# Staircase saturation of three-dimensional DRAM density

I stack $N$ wordline layers of memory cells and give each layer one staircase step, so that a vertical contact can land on it. The stack multiplies the cells above a given piece of silicon, while the staircase lengthens that piece. From the premises below I derive the areal density

$$
D(N)=\frac{N}{a\,(1+Np/L)} ,
$$

its upper bound $L/(ap)$, and the layer count $N=L/p$ at which half of that bound is reached.

## Premises and symbols

I measure all areas in plan view, that is, projected onto the wafer surface. The $x$ axis runs along the wordlines, from the active block towards the staircase.

1. The active block is a rectangle of length $L$ along $x$ and width $w$ across it. Each of the $N$ layers fills this rectangle with cells.
2. A cell has plan footprint $a=b_xb_y$, where $b_x$ and $b_y$ are the cell pitches along and across $x$. The footprint includes the cell's share of everything inside the active block, and it is the same in every layer and for every $N$.
3. $L$ is a whole multiple of $b_x$, and $w$ is a whole multiple of $b_y$. No partial cells occur.
4. Every layer, including the top one, has a landing of length $p$ outside the active block. No higher layer covers this landing. The landings follow one another along $x$ on one side of the block, without gaps.
5. The staircase occupies the full width $w$, holds no cells, and serves one block.
6. The density counts the cells of a block against the plan area of that block and its staircase. Circuits outside this area are not counted.

The lengths $L$, $w$, $p$ and the area $a$ are positive and do not depend on $N$. The layer count $N$ is a positive integer. Where I differentiate with respect to $N$, I use the same formula for real positive $N$.

## Step 1: the length of the staircase

I number the layers from the bottom, $j=1$, to the top, $j=N$, and let $e_j$ be the distance by which layer $j$ extends beyond the edge of the active block.

The top layer has nothing above it. It extends by the length of its own landing:

$$
e_N=p .
$$

Layer $j$ lies below layer $j+1$. Its landing starts where layer $j+1$ ends and has length $p$, so

$$
e_j=e_{j+1}+p,\qquad j=1,\dots,N-1 .
$$

Going down from the top, I add one $p$ per layer. Layer $j$ is reached after $N-j$ such additions, which gives

$$
e_j=p+(N-j)p=(N-j+1)\,p .
$$

The bottom layer extends furthest:

$$
e_1=Np .
$$

The extensions are nested, since $e_1>e_2>\dots>e_N$. In plan view the longest one covers all the others. The staircase therefore has length $e_1=Np$. Adding up all the $e_j$ would count the same silicon several times.

## Step 2: the area

The block and its staircase have the same width $w$ and lie end to end. Their total plan area is

$$
A=w\,(L+Np).
$$

The first term is independent of the number of layers, because the active parts lie above one another. The second grows in proportion to $N$, because the landings lie beside one another. The saturation derived below comes from this difference.

## Step 3: the number of cells

One layer has $L/b_x$ cells along $x$ and $w/b_y$ cells across it. By premise 3 both are integers. Their product is

$$
\frac{L}{b_x}\,\frac{w}{b_y}=\frac{Lw}{a}.
$$

All $N$ layers are filled in the same way, so the block contains

$$
M=\frac{NLw}{a}
$$

cells.

## Step 4: the density

I divide the number of cells by the area:

$$
D(N)=\frac{M}{A}=\frac{NLw}{a\,w\,(L+Np)}=\frac{NL}{a\,(L+Np)} .
$$

The width cancels because block and staircase share it. Dividing numerator and denominator by $L$ gives

$$
\boxed{D(N)=\frac{N}{a\,(1+Np/L)}}
$$

If I place $k$ identical blocks with their staircases side by side without overlap, the cell count becomes $kM$ and the area $kA$. The ratio remains $D(N)$, so the formula also gives the density of an array tiled with such units.

It is convenient to name the ratio of staircase length to block length,

$$
x=\frac{Np}{L},
$$

so that $D=N/[a(1+x)]$. Without a staircase the density would be $N/a$. The factor $1/(1+x)$ is the share of the total area that the active block occupies:

$$
\frac{wL}{w(L+Np)}=\frac{1}{1+x}.
$$

## Step 5: every added layer raises the density

I compare $N+1$ layers with $N$ layers, writing $r=p/L$ for brevity:

$$
D(N+1)-D(N)=\frac1a\left[\frac{N+1}{1+(N+1)r}-\frac{N}{1+Nr}\right].
$$

Over the common denominator, the numerator is

$$
(N+1)(1+Nr)-N\bigl(1+(N+1)r\bigr)
=N+1+N(N+1)r-N-N(N+1)r=1 .
$$

Hence

$$
D(N+1)-D(N)=\frac{1}{a\,(1+Nr)\,\bigl(1+(N+1)r\bigr)}>0 .
$$

The density rises with every layer. Both brackets in the denominator grow with $N$, so each new layer adds less than the one before it. For real $N$ the quotient rule gives the corresponding slope:

$$
\frac{dD}{dN}=\frac1a\,\frac{(1+Nr)-Nr}{(1+Nr)^2}=\frac{1}{a\,(1+Np/L)^2}.
$$

## Step 6: the upper bound

For large $N$ I divide numerator and denominator of $NL/[a(L+Np)]$ by $N$:

$$
D(N)=\frac{L}{a\,(p+L/N)} .
$$

As $N\to\infty$, the term $L/N$ tends to zero, so

$$
D_\infty=\lim_{N\to\infty}D(N)=\frac{L}{a\,p}.
$$

To see that no finite stack reaches this value, I calculate the gap:

$$
D_\infty-D(N)=\frac La\left[\frac1p-\frac{N}{L+Np}\right]
=\frac La\,\frac{L+Np-Np}{p\,(L+Np)}
=\frac{D_\infty}{1+Np/L}.
$$

The gap is positive for every finite $N$, hence $D(N)<D_\infty$. It also becomes smaller than any chosen fraction $\varepsilon$ of $D_\infty$, with $0<\varepsilon<1$, as soon as

$$
N>\frac Lp\left(\frac1\varepsilon-1\right).
$$

No number below $D_\infty$ can therefore serve as an upper bound: $L/(ap)$ is the least one.

The bound also has a direct geometrical reading. One layer contributes $Lw/a$ cells and demands a landing of area $wp$. The quotient of the two is

$$
\frac{Lw/a}{wp}=\frac{L}{ap}.
$$

In the limit, the density is the number of cells in one layer divided by the area of that layer's own landing.

## Step 7: the half-way point

I divide the density by its bound:

$$
\frac{D(N)}{D_\infty}=\frac{N}{a(1+x)}\,\frac{ap}{L}=\frac{x}{1+x}.
$$

Setting this to one half gives $2x=1+x$, hence $x=1$ and

$$
\boxed{N_{1/2}=\frac Lp,\qquad D(N_{1/2})=\frac{L}{2ap}}
$$

If $L/p$ is not an integer, the first stack to exceed half of the bound has the next larger integer number of layers.

The ratio $x/(1+x)$ is also the share of the plan area taken by the staircase, because

$$
\frac{wNp}{w(L+Np)}=\frac{x}{1+x}.
$$

The fraction of the bound that a stack has reached thus equals the fraction of its area that it spends on landings. At the half-way point, the staircase is as long as the active block.

For a general fraction $f$ of the bound, with $0<f<1$, I solve $f=x/(1+x)$. Multiplying out gives $f+fx=x$, hence $x=f/(1-f)$ and

$$
N_f=\frac{L}{p}\,\frac{f}{1-f}.
$$

Three quarters of the bound require $3L/p$ layers, and nine tenths require $9L/p$.

## Consequence 1: area per cell

The reciprocal of the density is the plan area per cell. From the boxed formula of step 4,

$$
\frac1D=\frac{a}{N}\left(1+\frac{Np}{L}\right)=\frac aN+\frac{ap}{L}.
$$

The first term is the cell's share of the active area, which stacking divides by $N$. The second is its share of the landings, which does not contain $N$. The two terms are equal when $N=L/p$, which is the half-way point again.

Both terms are positive, so $D$ lies below $N/a$ and also below $L/(ap)$. The smaller of these two ceilings is $N/a$ for $N<L/p$ and $L/(ap)$ for $N>L/p$.

## Consequence 2: doubling the stack

Replacing $N$ by $2N$ turns $x$ into $2x$. The density changes by the factor

$$
\frac{D(2N)}{D(N)}=\frac{2N}{a(1+2x)}\,\frac{a(1+x)}{N}=\frac{2(1+x)}{1+2x}=1+\frac{1}{1+2x}.
$$

This factor lies between 1 and 2 and falls as $x$ grows. Starting from the half-way point, where $x=1$, doubling the number of layers multiplies the density by $4/3$.

## Consequence 3: more layers or shorter steps

I take the logarithm of the density,

$$
\ln D=\ln N-\ln a-\ln\!\left(1+\frac{Np}{L}\right),
$$

understanding each logarithm as that of the quantity divided by a fixed reference unit. Differentiating with respect to the logarithm of each parameter, with the others held fixed, I obtain

$$
\frac{\partial\ln D}{\partial\ln N}=\frac{1}{1+x},\qquad
\frac{\partial\ln D}{\partial\ln L}=\frac{x}{1+x},
$$

$$
\frac{\partial\ln D}{\partial\ln p}=-\frac{x}{1+x},\qquad
\frac{\partial\ln D}{\partial\ln a}=-1 .
$$

A small relative increase of $N$ and an equally small relative decrease of $p$ have the same first-order effect at $x=1$. Below the half-way point the extra layers gain more density; above it the shorter steps do. A smaller footprint $a$ acts with full weight at every $x$, since it raises both ceilings in the same proportion.

## Consequence 4: the block length for a required density

If $N$, $p$, $a$ and the density $D$ are prescribed, I solve for $L$. From $aD(1+Np/L)=N$ it follows that $aDNp/L=N-aD$, and therefore

$$
L=\frac{aD\,Np}{N-aD},\qquad aD<N .
$$

The condition $aD<N$ states that the required density must lie below that of the stack without a staircase. To retain half of the staircase-free density, I set $aD=N/2$ and obtain $L=Np$: the block must be as long as its staircase.

## Consequence 5: a fixed strip in each block

Suppose each block also needs a cell-free strip of length $s$ and width $w$, independent of $N$. The area becomes $w(L+s+Np)$ and the density

$$
D_s(N)=\frac{NL}{a\,(L+s+Np)} .
$$

Dividing numerator and denominator by $N$ shows that the limit is still $L/(ap)$, because $(L+s)/N$ tends to zero. The ratio to this limit is $Np/(L+s+Np)$. It equals one half when $Np=L+s$, so the half-way point moves to

$$
N_{1/2}=\frac{L+s}{p}.
$$

The strip delays the saturation in $N$ and leaves its level unchanged.

## Numerical illustration

I take 128 layers with steps of 500 nm beside a block of length 100 µm, without an additional strip. For the cell I assume pitches of 100 nm along the wordline and 400 nm across it. These two pitches describe a model cell, with footprint $a=$ 0.040 µm². The absolute densities below are those of this model, whereas the ratios do not depend on $a$.

The staircase has length $Np=$ 64.0 µm, so $x=$ 0.640. The stack then gives:

| Quantity | Expression | Value |
|---|---|---|
| Density without staircase | $N/a$ | 3200 µm⁻² |
| Density with staircase | $N/[a(1+x)]$ | 1951 µm⁻² |
| Upper bound | $L/(ap)$ | 5000 µm⁻² |
| Fraction of the bound | $x/(1+x)$ | 0.390 |
| Layers for half the bound | $L/p$ | 200 |
| Density factor on doubling $N$ | $1+1/(1+2x)$ | 1.44 |

The 128 layers deliver the density of 78.0 layers that need no staircase. The stack lies below its half-way point, so by consequence 3 a small relative increase in the number of layers still gains more density than an equal relative shortening of the steps.

Compared with the staircase-free density $N/a$ and the bound $L/(ap)$, the density $D(N)$ lies below both at every layer count, plotted here for fixed $L=$ 100 µm, $p=$ 500 nm and $a=$ 0.040 µm². It follows $N/a$ closely for small stacks and bends towards the bound for tall ones. The two ceilings cross at $N=L/p=$ 200, where $D$ is half of either.

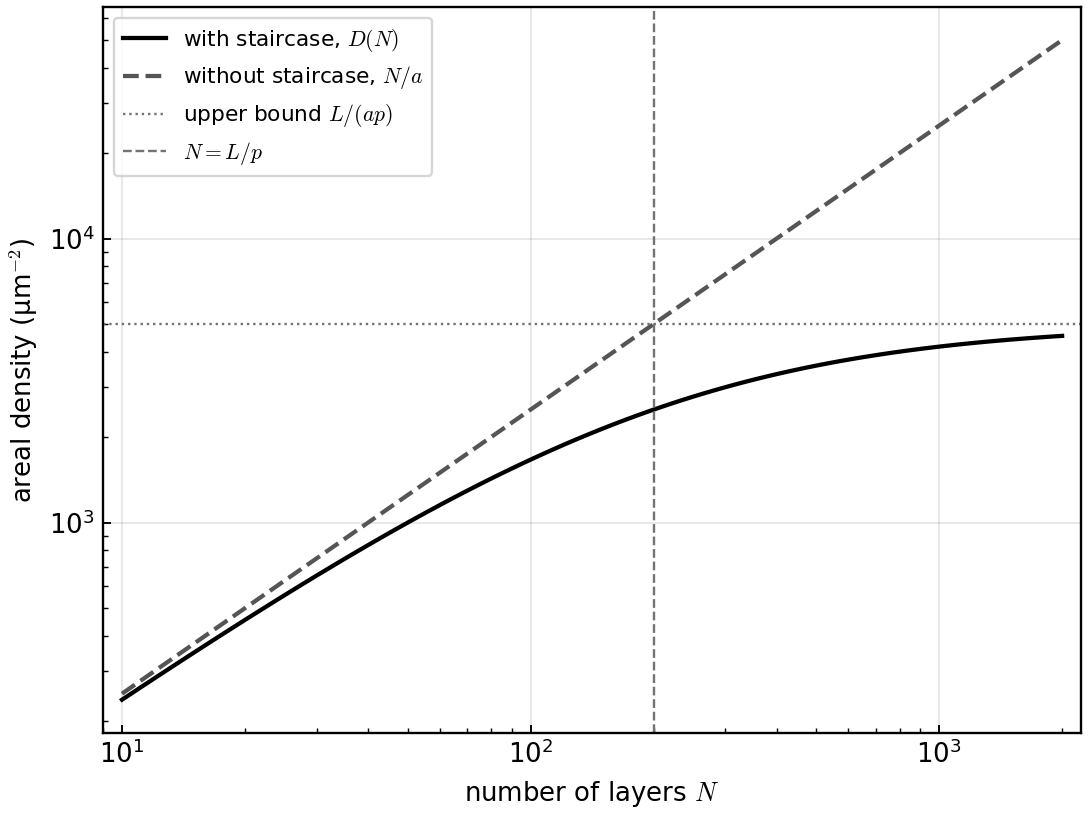

